\section{Schmidt expansion and best finite-rank approximation}

\subsection{Premises and conventions}

Let $X$ and $Y$ each be an interval of the real line or the space $\mathbf{R}^3$, and let $L^2(X)$ and $L^2(Y)$ be the separable Hilbert spaces of square-integrable complex functions on them. The inner product $\langle f,g\rangle=\int f^*g$ is antilinear in its first argument, and $\|f\|^2=\langle f,f\rangle$. A kernel is a function $K(x,y)$ on $X\times Y$ with
\begin{equation}
\|K\|_2^2=\int_X\!\int_Y |K(x,y)|^2\,dy\,dx<\infty .
\label{eq:norm}
\end{equation}
Neither symmetry nor continuity is assumed. Kernels that agree almost everywhere are identified, and a series of kernels is understood to converge in the norm \eqref{eq:norm}. The same letter denotes the integral operator, whose action and adjoint are
\begin{equation}
(Kf)(x)=\int_Y K(x,y)f(y)\,dy,\qquad
(K^\dagger g)(y)=\int_X K^*(x,y)g(x)\,dx .
\end{equation}
A kernel $L$ has rank at most $N$ if it is a sum of $N$ products,
\begin{equation}
L(x,y)=\sum_{k=1}^{N}f_k(x)\,g_k^*(y),
\label{eq:rank}
\end{equation}
with arbitrary square-integrable $f_k$ and $g_k$. We seek the smallest value of $\|K-L\|_2^2$ over all such $L$, and the kernel that attains it.

\subsection{Expansion in an arbitrary basis}

By Fubini's theorem, $K(x,y)$ is square integrable in $y$ for almost every $x$. For such $x$ the Cauchy--Schwarz inequality gives $|(Kf)(x)|^2\le\|f\|^2\int|K(x,y)|^2dy$, and integration over $x$ yields
\begin{equation}
\|Kf\|\le\|K\|_2\,\|f\| .
\label{eq:bound}
\end{equation}
The operator is therefore bounded, and convergence of kernels implies convergence in the operator norm.

Let $\{e_j\}$ be any orthonormal basis of $L^2(Y)$. At fixed $x$, the function $y\mapsto K^*(x,y)$ has the expansion coefficients $[(Ke_j)(x)]^*$, so Parseval's identity reads $\int|K(x,y)|^2dy=\sum_j|(Ke_j)(x)|^2$. The terms are nonnegative, and by monotone convergence they may be integrated over $x$ one by one:
\begin{equation}
\|K\|_2^2=\sum_j\|Ke_j\|^2 .
\label{eq:parseval}
\end{equation}
Now form the partial sum $K^{(M)}(x,y)=\sum_{j\le M}(Ke_j)(x)\,e_j^*(y)$. Its operator agrees with $K$ on $e_1,\dots,e_M$ and annihilates the other basis functions. Equation \eqref{eq:parseval}, applied to the difference, gives
\begin{equation}
\|K-K^{(M)}\|_2^2=\sum_{j>M}\|Ke_j\|^2 .
\end{equation}
The right side is the tail of a convergent series and tends to zero as $M\to\infty$. Hence, in every orthonormal basis,
\begin{equation}
K(x,y)=\sum_j (Ke_j)(x)\,e_j^*(y).
\label{eq:basis}
\end{equation}
By \eqref{eq:bound}, $K$ is also the limit in operator norm of the finite-rank operators $K^{(M)}$, and such a limit is compact.

\subsection{The Schmidt expansion}

We next choose the basis so that the functions $Ke_j$ in \eqref{eq:basis} are orthogonal as well. Since $\langle Ke_i,Ke_j\rangle=\langle e_i,K^\dagger Ke_j\rangle$, this requires a basis that diagonalises $K^\dagger K$. That operator is self-adjoint, it is compact as the product of a bounded and a compact operator, and it is nonnegative because $\langle f,K^\dagger Kf\rangle=\|Kf\|^2$. By the spectral theorem for compact self-adjoint operators, $L^2(Y)$ has an orthonormal basis of its eigenfunctions, and the nonzero eigenvalues have finite multiplicity and no point of accumulation other than zero. We write the positive eigenvalues as $s_n^2$, repeat them according to multiplicity and order them:
\begin{equation}
K^\dagger Kv_n=s_n^2v_n,\qquad s_1\ge s_2\ge\dots>0 .
\end{equation}
The $s_n$ are the Schmidt coefficients, or singular values. Their number $R$ may be finite or infinite, and sums over $n$ run up to $R$. Each remaining basis function $v$ has eigenvalue zero, so that $\|Kv\|^2=0$ and it contributes nothing to \eqref{eq:basis}.

Define $u_n=Kv_n/s_n$. These functions are orthonormal, since
\begin{equation}
\langle u_m,u_n\rangle=\frac{\langle v_m,K^\dagger Kv_n\rangle}{s_ms_n}=\delta_{mn},
\end{equation}
and together with the $v_n$ they solve the pair of integral equations
\begin{equation}
Kv_n=s_nu_n,\qquad K^\dagger u_n=s_nv_n .
\label{eq:pair}
\end{equation}
Inserting the eigenbasis into \eqref{eq:basis} and \eqref{eq:parseval} gives the Schmidt expansion and its sum rule:
\begin{equation}
K(x,y)=\sum_n s_n\,u_n(x)\,v_n^*(y),\qquad \|K\|_2^2=\sum_n s_n^2 .
\label{eq:schmidt}
\end{equation}

Conversely, suppose that $K$ has been written in the form \eqref{eq:schmidt} by any means, with two orthonormal sets and positive coefficients. Applying the series to $v_n$, and its adjoint to $u_n$, reproduces \eqref{eq:pair}, while every function orthogonal to all $v_n$ is annihilated. The squared coefficients are then the positive eigenvalues of $K^\dagger K$. The ordered coefficients are thus unique, and any expansion of this form is a Schmidt expansion.

\subsection{The best approximation of given rank}

Let $K_N$ be the sum of the first $N$ terms of \eqref{eq:schmidt}. The remainder $K-K_N$ is itself in Schmidt form, so the sum rule gives $\|K-K_N\|_2^2=\sum_{n>N}s_n^2$. We show that no kernel of rank at most $N$ comes closer. For $N\ge R$ the error is zero, so let $1\le N<R$.

Take any $L$ of the form \eqref{eq:rank}. Choose orthonormal functions $q_1,\dots,q_N$ whose span contains all the $f_k$, and let $P$ be the orthogonal projector onto that span. Then $PL=L$, and
\begin{equation}
K-L=(1-P)K+P(K-L).
\end{equation}
Acting on any $e_j$, the two terms on the right give orthogonal functions, so their squared norms add in \eqref{eq:parseval}. For the same reason $\|K\|_2^2=\|PK\|_2^2+\|(1-P)K\|_2^2$. Combining the two statements,
\begin{equation}
\|K-L\|_2^2=\|K\|_2^2-\|PK\|_2^2+\|PK-L\|_2^2 .
\label{eq:split}
\end{equation}
For a given subspace the best choice is therefore $L=PK$, and it remains to find the subspace that makes $\|PK\|_2$ largest.

Evaluating \eqref{eq:parseval} for $PK$ in the eigenbasis of $K^\dagger K$, we find
\begin{equation}
\|PK\|_2^2=\sum_n s_n^2\,p_n,\qquad
p_n=\|Pu_n\|^2=\sum_{k=1}^N|\langle q_k,u_n\rangle|^2 .
\end{equation}
A projection does not increase a norm, so $0\le p_n\le1$. Bessel's inequality for the orthonormal set $\{u_n\}$ gives $\sum_n|\langle q_k,u_n\rangle|^2\le1$ for each $k$, so $\sum_np_n\le N$. Adding and subtracting $s_N^2(N-\sum_np_n)$ produces the identity
\begin{equation}
\begin{split}
\sum_{n\le N}s_n^2-\sum_n s_n^2p_n
={}&\sum_{n\le N}(s_n^2-s_N^2)(1-p_n)+\sum_{n>N}(s_N^2-s_n^2)\,p_n\\
&+s_N^2\Bigl(N-\sum_np_n\Bigr).
\end{split}
\label{eq:three}
\end{equation}
By the ordering of the $s_n$ and the bounds on the $p_n$, each of the three terms on the right is nonnegative. Hence $\|PK\|_2^2\le\sum_{n\le N}s_n^2$, and \eqref{eq:split} gives $\|K-L\|_2^2\ge\sum_{n>N}s_n^2$. Since $K_N$ attains this bound,
\begin{equation}
\boxed{\;\min_{\operatorname{rank}L\le N}\|K-L\|_2^2=\|K-K_N\|_2^2=\sum_{n>N}s_n^2\;}
\label{eq:best}
\end{equation}
for every kernel that satisfies \eqref{eq:norm}.

The proof also settles uniqueness. A minimiser must make all three terms in \eqref{eq:three} vanish. If $s_N>s_{N+1}$, the second term forces $p_n=0$ for $n>N$, and the third then forces $p_n=1$ for $n\le N$. Thus $P$ projects onto the span of $u_1,\dots,u_N$, and $L=PK=K_N$ is the unique minimiser. If $s_N=s_{N+1}$, replacing term $N$ by term $N+1$ gives a different kernel with the same error.

For normalised kernels the result can be stated as a bound on overlaps. Let $\|K\|_2=\|L\|_2=1$ and $\Omega=\int\!\!\int L^*K\,dy\,dx$. The kernel $\Omega L$ has rank at most $N$, and $\|K-\Omega L\|_2^2=1-|\Omega|^2$. Equation \eqref{eq:best} and the sum rule then give
\begin{equation}
|\Omega|^2\le\sum_{n\le N}s_n^2 ,
\label{eq:overlap}
\end{equation}
with equality for $L=K_N/\|K_N\|_2$.

\subsection{Natural orbitals of a two-electron state}

Consider a two-electron state that is the product of the normalised singlet spin function and a normalised symmetric spatial function $\Psi(\mathbf r_1,\mathbf r_2)$. Then $\Psi$ is a kernel on $\mathbf R^3\times\mathbf R^3$ with $\sum_ns_n^2=1$. The spin-summed one-particle density matrix, normalised to trace 2, is defined by
\begin{equation}
\gamma(\mathbf r,\mathbf r')=2\int\Psi(\mathbf r,\mathbf r_2)\,\Psi^*(\mathbf r',\mathbf r_2)\,d^3r_2 .
\end{equation}
Its eigenfunctions are called natural orbitals, and its eigenvalues occupation numbers. As an operator $\gamma=2\Psi\Psi^\dagger$, so \eqref{eq:schmidt} and the orthonormality of the $v_n$ give
\begin{equation}
\gamma(\mathbf r,\mathbf r')=\sum_n\nu_n\,u_n(\mathbf r)\,u_n^*(\mathbf r'),\qquad
\nu_n=2s_n^2,\qquad\sum_n\nu_n=2 .
\label{eq:occ}
\end{equation}
The Schmidt functions $u_n$ are therefore the occupied natural orbitals, with occupations $2s_n^2$.

If $\Psi$ is real as well as symmetric, its operator is self-adjoint and has a basis of real eigenfunctions. Using that basis in \eqref{eq:basis} gives
\begin{equation}
\Psi(\mathbf r_1,\mathbf r_2)=\sum_nc_n\,u_n(\mathbf r_1)\,u_n(\mathbf r_2),
\label{eq:real}
\end{equation}
where the $c_n$ are the nonzero eigenvalues, ordered by decreasing magnitude. This is a Schmidt expansion with $s_n=|c_n|$ and $v_n=\operatorname{sgn}(c_n)\,u_n$. Each truncation of \eqref{eq:real} is symmetric, and after normalisation it is again the spatial part of a singlet. Any function $\sum_{k,l\le N}C_{kl}f_k(\mathbf r_1)f_l(\mathbf r_2)$ built from $N$ orbitals has rank at most $N$. By \eqref{eq:overlap}, no normalised function of this kind has a larger overlap with $\Psi$ than the normalised truncation to the $N$ most strongly occupied natural orbitals. The squared error in \eqref{eq:best} is half the occupation that has been discarded.

\subsection{The Gaussian kernel}

For real $A$ and $B$ with $A>|B|$, consider
\begin{equation}
G(x,y)=\frac{\kappa}{\sqrt\pi}\exp\Bigl[-\frac A2(x^2+y^2)+Bxy\Bigr],\qquad
\kappa=(A^2-B^2)^{1/4},
\label{eq:gauss}
\end{equation}
on the whole plane. In the rotated coordinates $(x\pm y)/\sqrt2$, the integral of $G^2$ separates into Gaussian integrals with coefficients $A\mp B$, which gives $\|G\|_2=1$.

The Hermite functions $h_n(\xi)=(2^nn!\sqrt\pi)^{-1/2}H_n(\xi)e^{-\xi^2/2}$, with $n=0,1,\dots$, form an orthonormal basis on the line. From the generating function of the Hermite polynomials $H_n$,
\begin{equation}
g(\xi,\tau)=\pi^{-1/4}e^{-\xi^2/2+2\xi\tau-\tau^2}
=\sum_{n=0}^\infty\sqrt{\frac{2^n}{n!}}\;\tau^n\,h_n(\xi).
\label{eq:gen}
\end{equation}
For real $\tau$ this series converges in norm, because $\sum_n(2\tau^2)^n/n!$ is finite. For $-1<z<1$ define
\begin{equation}
M_z(\xi,\eta)=\frac{1}{\sqrt{\pi(1-z^2)}}
\exp\Bigl[-\frac{(1+z^2)(\xi^2+\eta^2)-4z\xi\eta}{2(1-z^2)}\Bigr],
\label{eq:Mz}
\end{equation}
which is square integrable since $1+z^2>2|z|$. In the product $M_z(\xi,\eta)g(\eta,\tau)$ the part of the exponent that contains $\eta$ is $-\eta^2/(1-z^2)+2\lambda\eta$, with $\lambda=\tau+z\xi/(1-z^2)$. Integration over $\eta$ gives $\sqrt{\pi(1-z^2)}\,e^{(1-z^2)\lambda^2}$. The square root cancels the prefactor in \eqref{eq:Mz}, and the remaining exponent is
\begin{equation}
(1-z^2)\lambda^2-\tau^2-\frac{(1+z^2)\xi^2}{2(1-z^2)}
=-\frac{\xi^2}{2}+2\xi z\tau-z^2\tau^2 .
\end{equation}
Thus $M_z$ maps $g(\cdot,\tau)$ to $g(\cdot,z\tau)$. Being bounded, it may be applied to \eqref{eq:gen} term by term, and comparison of powers of $\tau$ gives $M_zh_n=z^nh_n$. Equation \eqref{eq:basis} now yields Mehler's formula,
\begin{equation}
M_z(\xi,\eta)=\sum_{n=0}^\infty z^n\,h_n(\xi)\,h_n(\eta).
\label{eq:mehler}
\end{equation}

With $\xi=\kappa x$ and $\eta=\kappa y$, the exponents of \eqref{eq:gauss} and \eqref{eq:Mz} agree if
\begin{equation}
A=\kappa^2\,\frac{1+z^2}{1-z^2},\qquad B=\kappa^2\,\frac{2z}{1-z^2}.
\end{equation}
Both conditions are met by $z=B/(A+\kappa^2)$, which has $|z|<1$. In terms of the orthonormal functions $\chi_n(x)=\sqrt\kappa\,h_n(\kappa x)$,
\begin{equation}
G(x,y)=\sqrt{1-z^2}\,\sum_{n=0}^\infty z^n\,\chi_n(x)\,\chi_n(y).
\end{equation}
For $B=0$ a single term remains. Otherwise $u_{n+1}=\chi_n$ and $v_{n+1}=(\operatorname{sgn}z)^n\chi_n$, and the coefficients and the least error follow as
\begin{equation}
s_{n+1}=\sqrt{1-z^2}\,|z|^n,\qquad
\|G-G_N\|_2^2=(1-z^2)\sum_{n=N}^\infty z^{2n}=z^{2N}.
\end{equation}
Each added product multiplies the least squared error by $z^2$.

\subsection{Radial correlation in the hydride ion}

We use atomic units, with lengths in bohr and energies in hartree, and the nonrelativistic Hamiltonian of two electrons bound to a fixed point nucleus of charge $Z\ge1$:
\begin{equation}
\hat H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{|\mathbf r_1-\mathbf r_2|}.
\end{equation}
From the normalised orbitals $\phi_a(r)=(a^3/\pi)^{1/2}e^{-ar}$ we form the singlet trial function
\begin{equation}
\Psi=\frac{\phi_a(r_1)\phi_b(r_2)+\phi_b(r_1)\phi_a(r_2)}{\sqrt{2(1+S^2)}},\qquad
S=S_{ab}=\langle\phi_a,\phi_b\rangle=\frac{8(ab)^{3/2}}{(a+b)^3},
\label{eq:trial}
\end{equation}
with $a\ge b>0$. It does not depend on the angle between $\mathbf r_1$ and $\mathbf r_2$, so the correlation it describes is radial.

\paragraph{Schmidt form.}
For $a>b$ we have $0<S<1$, and the combinations
\begin{equation}
u_1=\frac{\phi_a+\phi_b}{\sqrt{2(1+S)}},\qquad u_2=\frac{\phi_a-\phi_b}{\sqrt{2(1-S)}}
\end{equation}
are orthonormal. On multiplying out $(1+S)u_1(r_1)u_1(r_2)-(1-S)u_2(r_1)u_2(r_2)$, the terms with two equal exponents cancel and the numerator of \eqref{eq:trial} remains. Therefore
\begin{equation}
\Psi=s_1u_1(r_1)u_1(r_2)-s_2u_2(r_1)u_2(r_2),\qquad
s_{1,2}=\frac{1\pm S}{\sqrt{2(1+S^2)}} .
\label{eq:two}
\end{equation}
This has the form \eqref{eq:real}, so $\Psi$ has rank two and natural orbitals $u_1$ and $u_2$. Since $s_1>s_2$, the best approximation by one product is unique: it is $s_1u_1u_1$, with squared error $s_2^2$.

The orbital $u_1$ is positive everywhere, whereas $u_2$ changes sign where $\phi_a=\phi_b$, at
\begin{equation}
r_0=\frac{3\ln(a/b)}{2(a-b)} .
\end{equation}
Because of its minus sign, the second term of \eqref{eq:two} lowers the amplitude when both electrons are on the same side of the sphere $r=r_0$, and raises it when one is inside and the other outside.

\paragraph{The exponents.}
We fix $a$ and $b$ by minimising the energy. Put $\zeta=(a+b)/2$. The relations $\phi_a'=-a\phi_a$ and $\phi_a\phi_b=S\phi_\zeta^2$ give the one-electron integrals
\begin{equation}
\tfrac12\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r=\tfrac12abS,\qquad
\langle\phi_a,r^{-1}\phi_b\rangle=\zeta S .
\label{eq:one}
\end{equation}
By Gauss's law the density $\phi_b^2$ produces the potential $1/r-(b+1/r)e^{-2br}$. Integrating it against $\phi_a^2$ gives the repulsion of the two densities,
\begin{equation}
J(a,b)=a-\frac{a^3b}{(a+b)^3}-\frac{a^3}{(a+b)^2}=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}.
\label{eq:J}
\end{equation}
The exchange integral is the repulsion of $\phi_a\phi_b$ with itself, $S^2J(\zeta,\zeta)=5\zeta S^2/8$. Adding the direct and exchange contributions,
\begin{equation}
E=\frac{\tfrac12(a^2+b^2)-2Z\zeta+J(a,b)+S^2\bigl(ab-2Z\zeta+\tfrac58\zeta\bigr)}{1+S^2}.
\end{equation}
Introduce $w=ab/\zeta^2$, with $0<w\le1$. Then $a,b=\zeta(1\pm\sqrt{1-w})$ and $S^2=w^3$, and the energy becomes $E=\zeta^2T+\zeta V$ with
\begin{equation}
T(w)=\frac{2-w+w^4}{1+w^3},\qquad
V(w)=-2Z+\frac{w(4+w+5w^2)}{8(1+w^3)} .
\end{equation}
Here $T>0$. The last fraction has a numerator of at most 10 and a denominator of at least 8, so $V<0$. The minimum over the scale $\zeta$ is thus
\begin{equation}
\zeta=-\frac{V(w)}{2T(w)},\qquad E(w)=-\frac{V(w)^2}{4T(w)} .
\label{eq:Ew}
\end{equation}

\paragraph{Two product functions.}
At $w=1$ the trial function reduces to $\phi_\beta\phi_\beta$, with $\beta=Z-5/16$ and energy $-\beta^2$. Its overlap with a general $\Psi$ of the form \eqref{eq:trial} is $\Omega=2S_{a\beta}S_{b\beta}/\sqrt{2(1+S^2)}$.

The normalised product of greatest overlap is $u_1u_1$, with $\Omega=s_1$. Its orbital density is $u_1^2=\sum_im_i\phi_{\alpha_i}^2$, with exponents $(\alpha_1,\alpha_2,\alpha_3)=(a,b,\zeta)$ and weights $(m_1,m_2,m_3)=(1,1,2S)/[2(1+S)]$. Equations \eqref{eq:one} and \eqref{eq:J} then give its energy,
\begin{equation}
E_1=\frac{\tfrac12(a^2+b^2)+abS}{1+S}-2Z\zeta+\sum_{i,j=1}^3m_im_jJ(\alpha_i,\alpha_j).
\end{equation}

\paragraph{Numerical values.}
For H$^-$, $Z=1$, and numerical minimisation of \eqref{eq:Ew} gives $w=0.6732$ and $\zeta=0.6612$. Hence
\begin{equation}
a=1.0392,\qquad b=0.2832,\qquad S=0.5523,
\end{equation}
and the node of $u_2$ lies at $r_0=2.58$ bohr. From \eqref{eq:two} and \eqref{eq:occ}, the Schmidt coefficients and occupations of this trial function are
\begin{equation}
s_1=0.9608,\qquad s_2=0.2771,\qquad
\nu_1=1.846,\qquad \nu_2=0.154.
\end{equation}
No single product approximates $\Psi$ with a squared error below $s_2^2=0.0768$. The three normalised functions compare as follows.
\begin{center}
\begin{tabular}{lccc}
\hline
Function & Rank & Squared overlap with $\Psi$ & Energy (hartree)\\
\hline
$\phi_\beta\phi_\beta$ & 1 & 0.762 & $-0.4727$\\
$u_1u_1$ & 1 & 0.923 & $-0.4824$\\
$\Psi$ & 2 & 1 & $-0.5133$\\
\hline
\end{tabular}
\end{center}
The single-exponent product has a smaller overlap than $u_1u_1$, as \eqref{eq:overlap} requires.

By the Hunziker--van Winter--Zhislin theorem, the continuous spectrum of $\hat H$ begins at $-1/2$ hartree, the energy of a ground-state hydrogen atom and a distant electron at rest. The energy of $\Psi$ lies below this threshold, so by the Rayleigh--Ritz principle $\hat H$ has a bound state. Its binding energy is bounded from below by that of $\Psi$, which is 0.0133 hartree, or 0.362 eV. Both products in the table lie above the threshold. The second Schmidt term carries 7.7 percent of the squared norm of $\Psi$, and removing it and renormalising raises the energy by 0.0309 hartree, which is more than the binding energy of $\Psi$.

As $w$ decreases from 1, the two exponents separate, and the figure follows the energy $E(w)$ of $\Psi$ and the energy $E_1$ of its normalised leading term $u_1u_1$, for $Z=1$ and with $\zeta$ taken from \eqref{eq:Ew} at each $w$. The curves meet at $w=1$, where both functions reduce to $\phi_\beta\phi_\beta$. The rank-two function crosses the threshold and reaches its minimum at $w=0.6732$, whereas the single product stays above the threshold throughout.

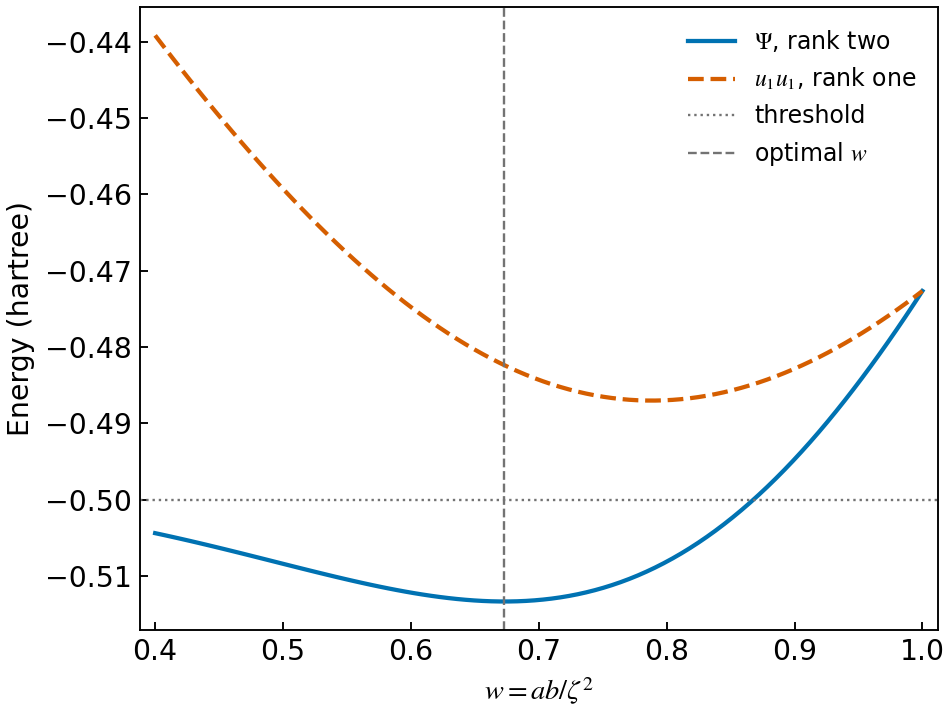

